# Hydrogen transfer across a gate oxide: the wrong root of the equilibrium quadratic

**My first attempt, recorded below, is wrong.** It solves the right equilibrium condition, keeps the wrong root, and moves more hydrogen to the channel side than the oxide contains. The mended derivation follows it.

## Model and conventions

I count sites and atoms per unit area. The oxide has $N_g$ gate-side sites and $N_c$ channel-side sites, each holding at most one hydrogen atom. An amount $H<N_g$ starts on the gate side, with the channel side empty, and $X$ is the amount transferred. My premises are these:

- No hydrogen enters or leaves, and the mobile population between the two layers is set to zero. The gate side therefore has $H-X$ filled and $N_g-H+X$ empty sites, and the channel side has $X$ filled and $N_c-X$ empty sites.
- The sites of a layer are equivalent, independent and numerous enough for Stirling's formula. An atom has the same internal entropy on both kinds of site, and the temperature $T$ is uniform.
- Moving one atom from the gate side to the channel side costs an energy $\Delta E$ that depends on the bias but not on $X$. I write $K=\exp(-\Delta E/k_BT)$, so $K>1$ means that transfer is downhill.
- The bias dependence is linear, $\Delta E=\Delta E_0-\gamma qV$. Here $V$ is the magnitude of the stress voltage across the oxide, $q$ the elementary charge and $\gamma$ a positive coupling factor.
- An atom on a channel-side site carries one positive elementary charge at the oxide–channel interface. Any charge on the gate-side sites lies in the plane of the gate electrode and drops no voltage across the oxide.

For an oxide of thickness $t_{ox}$ and relative permittivity $\varepsilon_r$, the threshold shift measured from the state $X=0$ is then

$$\Delta V_{th}=-\frac{qX}{C_{ox}},\qquad C_{ox}=\frac{\varepsilon_r\varepsilon_0}{t_{ox}}.$$

I take a hydrogen-poor model oxide, $H\ll N_c$. All its parameters are assumed, so the numerical results belong to the model.

| Parameter | Assumed value |
|---|---|
| $N_g$ | 2 × 10¹³ cm⁻² |
| $N_c$ | 10¹³ cm⁻² |
| $H$ | 2 × 10¹¹ cm⁻² |
| $\Delta E_0$ | 0.2 eV |
| $\gamma$ | 0.25 |
| $t_{ox}$ | 2 nm |
| $\varepsilon_r$ | 4 |

The stress is $V$ = 1.0 V at $T$ = 400 K, which gives $\Delta E$ = −50 meV and $K$ = 4.27.

Counting the ways of placing $n$ atoms on $N$ sites gives the configurational entropy $-k_B\varphi(n,N)$, with $\varphi(n,N)=n\ln(n/N)+(N-n)\ln(1-n/N)$. The free energy per area is

$$g(X)=X\,\Delta E+k_BT\left[\varphi(H-X,N_g)+\varphi(X,N_c)\right].\tag{1}$$

Since $\partial\varphi/\partial n=\ln[n/(N-n)]$, its derivative is

$$g'(X)=\Delta E+k_BT\ln\frac{X\,(N_g-H+X)}{(H-X)(N_c-X)},\tag{2}$$

and $g'=0$ gives the equilibrium condition

$$X\,(N_g-H+X)=K\,(H-X)(N_c-X).\tag{3}$$

## The wrong attempt

I expand (3) and collect powers of $X$. Because $K>1$ under this stress, I arrange the terms so that the leading coefficient is positive:

$$(K-1)X^2-bX+KHN_c=0,\qquad b=N_g-H+K(H+N_c).\tag{4}$$

The roots are

$$X=\frac{b\pm\sqrt D}{2(K-1)},\qquad D=b^2-4(K-1)KHN_c.\tag{5}$$

They are real and distinct, because the discriminant can be rewritten as

$$D=(N_g-H)^2+2\left[(N_g-H)(H+N_c)+2HN_c\right]K+K^2(N_c-H)^2>0.$$

Now I argue that a transferred amount has to be positive, that the plus sign guarantees this, and that the answer is therefore

$$X_w=\frac{b+\sqrt D}{2(K-1)}.\qquad\textbf{(wrong)}\tag{6}$$

This gives $X_w$ = 1.93 × 10¹³ cm⁻² and a threshold shift of −1.74 V, **both wrong**. The shift has the sign expected for positive charge. Substitution does not expose the mistake either: at $X_w$, each side of (3) equals 1.88 × 10⁴ times $H^2$.

## The symptom

The hydrogen inventory gives it away. I have transferred 96.3 times the amount that was there. The fractions of filled sites come out as

$f_g=(H-X_w)/N_g$ = −0.953 and $f_c=X_w/N_c$ = 1.93.

The gate side holds a negative number of atoms, and the channel side holds more atoms than it has sites. Moving every atom across would shift the threshold by $qH/C_{ox}$ = 18.1 mV in magnitude, and my result exceeds that ceiling.

Two limits show the same fault without any numbers.

**No hydrogen.** I define $S=N_g+KN_c$. As $H\to0$, both $b$ and $\sqrt D$ tend to $S$, so

$$X_w\to\frac{S}{K-1}.$$

An oxide without hydrogen would still transfer a finite amount of it.

**No energy difference.** As $K\to1$ from above, the numerator of (6) tends to $2(N_g+N_c)$ while the denominator vanishes. The transferred amount diverges at $V=\Delta E_0/(\gamma q)$ = 0.800 V, where the two kinds of site merely have equal energy. Below that voltage (6) is negative.

## The faulty line

Equations (1) to (5) stand. The fault is the choice of sign in (6). For $K>1$ the sum of the roots, $b/(K-1)$, and their product, $KHN_c/(K-1)$, are both positive. Both roots are therefore positive, and my positivity argument could not distinguish them.

The condition I needed is that all four populations in (3) be positive. With $H<N_g$ this means

$$0<X<\min(H,N_c).\tag{7}$$

The free energy (1) carries this restriction in its logarithms. I lost it when I merged those logarithms and passed to the polynomial (3). At $X_w$ the factors $H-X$ and $N_c-X$ are both negative, their product is positive, and the equation is satisfied by a state that does not exist.

Nor can a rule such as "take the plus sign" replace (7). Multiplying (4) by $-1$ leaves the roots unchanged but exchanges which of them carries the plus sign in the quadratic formula.

## The mended derivation

I locate the roots before choosing one. Let

$$P(X)=X(N_g-H+X)-K(H-X)(N_c-X)=-(K-1)X^2+bX-KHN_c.\tag{8}$$

At the points that bound the populations,

$$P(0)=-KHN_c<0,\qquad P(H)=HN_g>0,\qquad P(N_c)=N_c(N_g-H+N_c)>0.$$

A polynomial of degree at most two that changes sign across the interval (7) has one root there and no more. I call it $X_{eq}$. It is the minimum of the free energy, since throughout the interval

$$g''(X)=k_BT\left[\frac1X+\frac1{N_c-X}+\frac1{H-X}+\frac1{N_g-H+X}\right]>0.$$

The other root lies outside the interval:

- For $K>1$, $P\to-\infty$ at large $X$. Since $P$ is positive at both $H$ and $N_c$, the other root lies above $\max(H,N_c)$.
- For $K<1$, $P\to+\infty$ as $X\to-\infty$, while $P(H-N_g)=-KN_g(N_c+N_g-H)<0$. The other root lies below $H-N_g$ and is negative.
- For $K=1$, $P$ is linear and there is no other root.

By (5), the slope $P'(X)=b-2(K-1)X$ equals $\mp\sqrt D$ at the roots. At $X_{eq}$ the polynomial crosses from negative to positive, so $P'(X_{eq})=+\sqrt D$, which selects the minus sign in (5). Multiplying numerator and denominator by $b+\sqrt D$ gives

$$\boxed{X_{eq}=\frac{2KHN_c}{b+\sqrt D}}\tag{9}$$

Under the premises above, this holds for every $K>0$, including $K=1$.

The limits now make sense. $X_{eq}$ vanishes as $H\to0$ and as $K\to0$. At $K=1$ it equals $HN_c/(N_g+N_c)$, so both layers have the same filled fraction. As $K\to\infty$, $b/K\to H+N_c$ and $\sqrt D/K\to|N_c-H|$, so $X_{eq}\to\min(H,N_c)$: transfer stops when either the atoms or the empty sites run out.

Differentiating $P=0$ with respect to $K$ gives, at either root,

$$\frac{dX}{dK}=\frac{(H-X)(N_c-X)}{P'(X)}.\tag{10}$$

The numerator is positive at both roots. Hence $X_{eq}$ rises with the stress voltage, whereas $X_w$, where $P'=-\sqrt D$, falls on either side of its divergence.

I can also check the choice dynamically. I take each transfer rate proportional to the filled sites it starts from and the empty sites it ends on, with rate constants $\kappa K$ forward and $\kappa>0$ backward. Then $dX/dt=-\kappa P(X)$, and a small displacement $u$ from a root obeys $du/dt=-\kappa P'u$. It decays at $X_{eq}$ and grows at $X_w$. Starting from $X=0$, the transferred amount rises toward $X_{eq}$ without crossing it.

For the model oxide, (9) gives $X_{eq}$ = 1.36 × 10¹¹ cm⁻², a fraction 0.679 of the hydrogen. The filled fractions are $f_g$ = 0.00321 and $f_c$ = 0.0136, and the threshold shift is **−12.3 mV**. Minimising (1) numerically returns the same $X_{eq}$.

## Size of the error in the hydrogen-poor oxide

Since $b=S+(K-1)H$, I can rearrange (4) as

$$X\left[S+(K-1)(H-X)\right]=KHN_c.$$

For the admissible root this reads

$$X_{eq}=\frac{X_0}{1+\eta},\qquad X_0=H\,\frac{KN_c}{N_g+KN_c},\qquad \eta=\frac{(K-1)(H-X_{eq})}{S}.\tag{11}$$

For $K>1$, the inequalities $0<H-X_{eq}<H$ and $S>KN_c$ give $0<\eta<H/N_c$. In a hydrogen-poor oxide under such a stress, $X_{eq}$ therefore reduces to $X_0$: the atoms divide between the layers in the ratio of the weighted site numbers, $KN_c$ to $N_g$. Here $X_0/H$ = 0.681 and $\eta$ = 0.335 %, within the bound of 2 %.

The sum of the roots is $S/(K-1)+H$, so the wrong root is

$$X_w=\frac{S}{K-1}+\left(H-X_{eq}\right).\tag{12}$$

For $K>1$, the first term exceeds $N_c$ and does not contain $H$, and the second is smaller than $H$. The right answer thus scales with the hydrogen supply, while the wrong one scales with the numbers of sites. Dividing $H$ by 10 divides $X_{eq}$ by 9.97, but lowers $X_w$ by just 0.30 %.

The product of the roots, together with (11), gives the error factor for $K>1$:

$$\frac{X_w}{X_{eq}}=\frac{KHN_c}{(K-1)X_{eq}^2}=\frac{N_c}{H}\,\frac{(K+N_g/N_c)^2}{K(K-1)}\,(1+\eta)^2.\tag{13}$$

The threshold shift is proportional to $X$ and is wrong by the same factor. At the chosen stress this factor is **142**, and setting $\eta=0$ in (13) gives 141. Because $X_w>N_c$ and $X_{eq}<H$, it exceeds $N_c/H$ = 50 for every $K>1$, and it approaches that value as $K\to\infty$.

The table follows both roots through the bias range. Its first row has $K<1$, where (6) gets even the sign wrong.

| $V$ (V) | $K$ | $X_{eq}/H$ | $X_w/H$ (wrong) | $\Delta V_{th}$ (mV) | Wrong $\Delta V_{th}$ (V) | $X_w/X_{eq}$ |
|---|---|---|---|---|---|---|
| 0.6 | 0.234 | 0.106 | −145 | −1.91 | 2.62 | −1370 |
| 0.85 | 1.44 | 0.417 | 394 | −7.55 | −7.12 | 943 |
| 1.0 | 4.27 | 0.679 | 96.3 | −12.3 | −1.74 | 142 |
| 1.2 | 18.2 | 0.899 | 58.8 | −16.3 | −1.06 | 65.4 |
| 1.6 | 331 | 0.994 | 50.5 | −18.0 | −0.913 | 50.8 |

For a lifetime projection, I set the failure criterion at $|\Delta V_{th}|$ = 30 mV. The wrong root puts the equilibrium shift beyond this criterion in every row, and so predicts failure. With the admissible root, the magnitude of the shift stays below $qH/C_{ox}$ = 18.1 mV at every bias and time, so hydrogen transfer in this model oxide does not reach the criterion.

The magnitude of the threshold shift, $|\Delta V_{th}|$, is plotted on a logarithmic scale against the stress voltage for both roots, at $T$ = 400 K and $H$ = 2 × 10¹¹ cm⁻². The shift from $X_{eq}$ rises smoothly through $K=1$ and levels off just under the ceiling $qH/C_{ox}$, short of the failure criterion. The shift from $X_w$ lies far above both lines throughout and diverges at $V$ = 0.800 V, below which its sign is wrong as well.

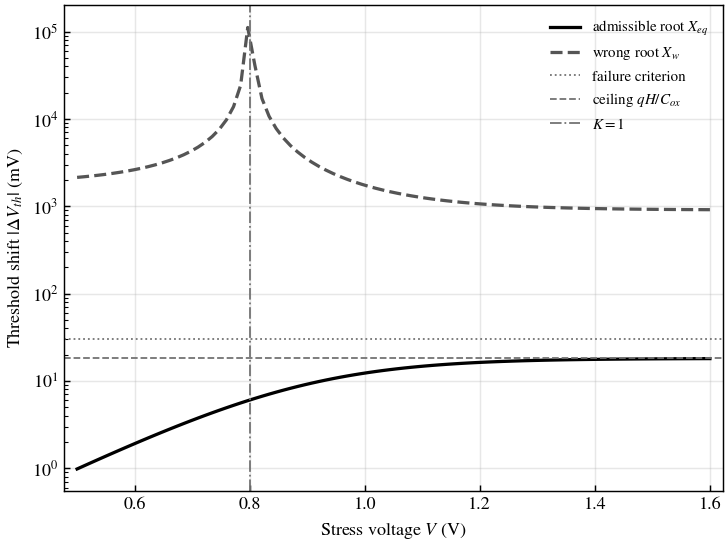

